# Solution key: greatest radiative loss of a lean hydrogen flame ball in normal gravity

## Problem

A lean mixture of hydrogen, air and carbon dioxide stands in an exhaust vessel at 300 K and 3000 Pa. Gravity is 9.81 m/s². A small burning kernel rises through it at a steady speed. Its burned gas radiates the power $q$ per unit volume. Find the greatest $q$ with which a steady kernel exists.

The mixture is a model gas with constant transport properties and these assumed parameters:

| Parameter | Assumed value |
|---|---|
| adiabatic flame temperature $T_{ad}$ | 800 K |
| Lewis number $Le=\kappa/D$ of hydrogen | 0.5 |
| activation energy $E$ | 120 kJ/mol |
| mean molar mass | 30 g/mol |
| specific heat $c_p$ | 1200 J/(kg K) |
| thermal conductivity $\lambda$ | 0.06 W/(m K) |
| viscosity $\mu$ | 3 × 10⁻⁵ kg/(m s) |
| radius $R_Z$ of the ball without loss and without gravity | 3 mm |

**Conventions.** $R$ is the radius of the thin reaction sheet, $x=R/R_Z$, and $R_g$ is the gas constant. $D$ is the diffusivity of hydrogen, $Y$ its mass fraction, $Y_0$ the value of $Y$ far away, and $\kappa=\lambda/(\rho c_p)$. The density $\rho$ is held at its ambient value in the transport equations. The heat of combustion $Q$ per mass of hydrogen satisfies $QY_0=c_p(T_{ad}-T_0)$. The loss $q$ is uniform inside the sheet and zero outside. The sheet burns, per area and time, the hydrogen mass

$$\dot m''=A\,e^{-E/(2R_gT_f)},$$

where $T_f$ is the sheet temperature and $A$ is constant. The activation energy is taken as large, and the exponent is kept to first order in the cooling of the sheet.

## Wrong attempt (marked as wrong: its answer does not hold in normal gravity)

**W1.** The kernel is a stationary sphere, and the gas around it is at rest. Heat and hydrogen therefore move by diffusion alone.

**W2.** Outside the sheet, the solutions that reach the ambient values far away are

$$T=T_0+(T_f-T_0)\frac Rr,\qquad Y=Y_0\left(1-\frac Rr\right).$$

Inside, $Y=0$ and $\lambda\nabla^2T=q$, so

$$T=T_f-\frac{q(R^2-r^2)}{6\lambda}.$$

**W3.** The sheet receives hydrogen at the rate $\rho DY_0/R$ per area. Its heat release feeds the outward flux $\lambda(T_f-T_0)/R$ and the inward flux $qR/3$:

$$\frac{Q\rho DY_0}{R}=\frac{\lambda(T_f-T_0)}{R}+\frac{qR}{3}.$$

Hence

$$T_f=T_b-\frac{qR^2}{3\lambda},\qquad T_b=T_0+\frac{T_{ad}-T_0}{Le}.$$

**W4.** The burning law gives $\rho DY_0/R=A\,e^{-E/(2R_gT_f)}$. Without loss, the same law holds with $R_Z$ and $T_b$. Dividing the two and using $1/T_f-1/T_b\approx(T_b-T_f)/T_b^2$ gives

$$\ln x=Bx^2,\qquad B=\frac{E\,q\,R_Z^2}{6\lambda R_gT_b^2}.$$

**W5.** The function $\ln x/x^2$ has its maximum $1/(2e)$ at $x=e^{1/2}$. No ball exists for $B>1/(2e)=$ 0.184.

**W6.** With $T_b=$ 1300 K, the claimed greatest loss is

$q_{\max}=$ 8.62 × 10⁵ W/m³. **This answer is wrong.**

## The symptom

Put the solution into the momentum equation. For gas at rest it reads $\nabla p=\rho\,\mathbf g$. The curl of a gradient vanishes, so a gas at rest requires

$$\nabla\rho\times\mathbf g=0.$$

The density may then vary along the vertical only. In the attempt it varies along the radius. The ideal-gas law at nearly uniform pressure gives $\rho_{gas}=\rho_0T_0/T$. With $T_f$ replaced by $T_b$ at leading order, the gradient just outside the sheet is

$$\left.\frac{d\rho_{gas}}{dr}\right|_R=\frac{\rho_0T_0(T_b-T_0)}{T_b^2R}.$$

At the side of the ball this gradient is horizontal. For the radius $e^{1/2}R_Z$ of the attempt, the curl that should vanish has the magnitude 12.7 kg/(m³ s²). No pressure field can balance it, so the gas must move.

## The faulty line

The fault is in **W1**. A gas at rest is compatible with a spherical density field if $\mathbf g=0$. W2 to W5 follow from that premise and give the gravity-free limit $B=1/(2e)$. They do not give the limit of a rising kernel.

## Mended derivation

**Premises.** The kernel rises at the steady speed $U$. In its frame the gas streams past at $U$ along $+z$, and the transport model uses this uniform stream everywhere. The sheet is held spherical and burns uniformly. Its temperature and hydrogen fraction enter as means over the sphere, and the mean hydrogen fraction there is zero. The Péclet number $P=UR/\kappa$ is small and kept to first order. Products of $P$ and $q$ are dropped.

**M1. Transport with drift.** A point source of heat of power $H$ in the stream obeys $U\,\partial_zT=\kappa\nabla^2T$ away from the source. At distance $s$ and downstream offset $\Delta z$, its temperature rise is

$$\frac{H}{4\pi\lambda s}\,e^{-U(s-\Delta z)/(2\kappa)}\approx\frac{H}{4\pi\lambda}\left[\frac1s-\frac{U}{2\kappa}\left(1-\frac{\Delta z}{s}\right)\right].$$

Spread the source over the sheet and average over the sheet. Two random points on a sphere have separations distributed as $s/(2R^2)$ for $0<s<2R$, so the mean of $1/s$ is $1/R$. The term in $\Delta z/s$ changes sign when the two points are exchanged and averages to zero. The mean rise is

$$\frac{H}{4\pi\lambda R}\left(1-\frac P2\right).$$

**M2. Hydrogen.** The same argument with $D$ in place of $\kappa$ replaces $P$ by $UR/D=Le\,P$. If the sheet burns the total mass rate $\dot m$, its mean hydrogen fraction vanishes when

$$Y_0=\frac{\dot m}{4\pi\rho DR}\left(1-\frac{Le\,P}{2}\right).$$

**M3. Sheet temperature.** Set $H=Q\dot m$. The radiating ball is a heat sink of total power $4\pi R^3q/3$, which lowers the sheet temperature by $qR^2/(3\lambda)$. Then

$$T_f=T_0+\frac{T_{ad}-T_0}{Le}\,\frac{1-P/2}{1-Le\,P/2}-\frac{qR^2}{3\lambda},$$

and to first order

$$T_f=T_b-\frac{(T_b-T_0)(1-Le)P}{2}-\frac{qR^2}{3\lambda}.$$

For $Le<1$ the drift cools the sheet. This term is missing in the attempt.

**M4. Rise speed.** The model balances the buoyancy of the hot ball against Stokes drag in creeping flow:

$$\frac{4\pi}{3}R^3\Delta\rho\,g=6\pi\mu RU,\qquad \Delta\rho=\rho_0\left(1-\frac{T_0}{T_b}\right).$$

Hence $U=2\Delta\rho\,gR^2/(9\mu)=U_Zx^2$, where $U_Z$ is the speed at $R=R_Z$. The Péclet number grows as $x^3$.

**M5. Radius law.** In the burning law, the cooling is multiplied by the large factor $E/(2R_gT_b^2)$. The direct change of $\dot m$ by the factor $1+Le\,P/2$ carries no such factor and is dropped at leading order. Therefore

$$\boxed{\ln x=Bx^2+Gx^3},\qquad G=\frac{E(T_b-T_0)(1-Le)}{4R_gT_b^2}\,\frac{U_ZR_Z}{\kappa}.$$

For $g=0$, $G$ vanishes and W4 returns.

**M6. Limit.** Solve for $B=\ln x/x^2-Gx$ and differentiate:

$$\frac{dB}{dx}=\frac{1-2\ln x-Gx^3}{x^3}.$$

For $G>0$ the numerator falls steadily with $x$, so it has one zero, and $B$ is greatest there. With $\sigma=\ln x$ at this point,

$$G=(1-2\sigma)e^{-3\sigma},\qquad B_{\max}=(3\sigma-1)e^{-2\sigma}.$$

A positive $B_{\max}$ needs $\sigma>1/3$, which means $G<1/(3e)$. For larger $G$ the model has no steady kernel even without radiation.

**M7. Numbers.** The model gives $U_Z=$ 1.82 cm/s and $G=$ 0.0419, which is below $1/(3e)=$ 0.123. The limit lies at $\sigma=$ 0.425, so $x=$ 1.53 and $B_{\max}=$ 0.117. The answer is

**$q_{\max}=$ 5.50 × 10⁵ W/m³.**

At this point $P=$ 0.14 and the Reynolds number $\rho_0UR/\mu$ is 0.23. Both are below 1.

The curve of the rising kernel peaks lower, and at a smaller radius, than the curve without gravity. Both show the $B$ that the radius law requires for a steady sheet of radius $x$, with $G$ held at 0.0419 for the rising kernel and at 0 without gravity. Between the two marked limits, $B=$ 0.117 and $B=$ 0.184, only the curve without gravity still offers a steady radius.

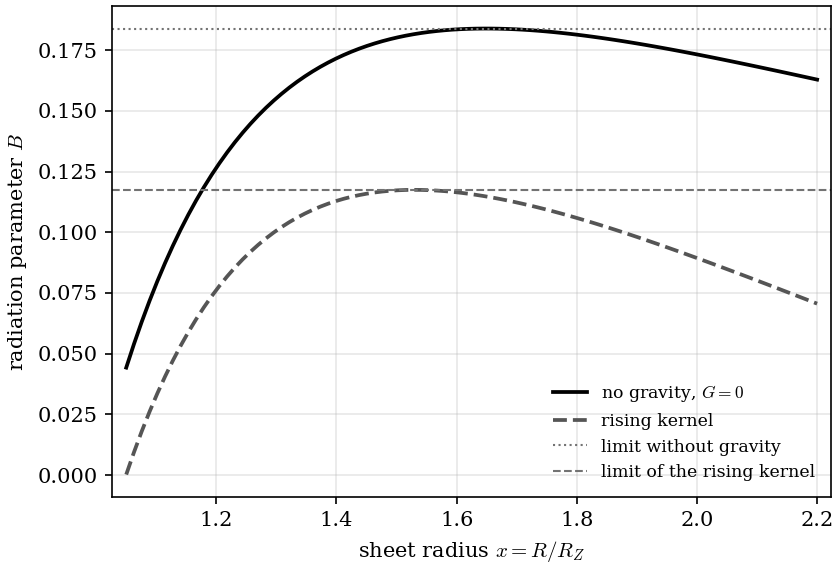

## Size of the error

| Quantity at the limit | Wrong attempt | Mended model |
|---|---|---|
| $B_{\max}$ | 0.184 | 0.117 |
| $x=R/R_Z$ | 1.65 | 1.53 |
| cooling by radiation | 117 K | 64.4 K |
| cooling by drift | none | 35.2 K |
| $q_{\max}$ | 8.62 × 10⁵ W/m³ | 5.50 × 10⁵ W/m³ |

The cooling entries follow from $T_b-T_f=(2R_gT_b^2/E)\ln x$, split into its parts $Bx^2$ and $Gx^3$.

The wrong attempt overstates the greatest loss by 57 %. For any $q$ between the two limits, it reports a steady kernel where the mended model has none. These figures belong to the model gas with the assumed parameters above.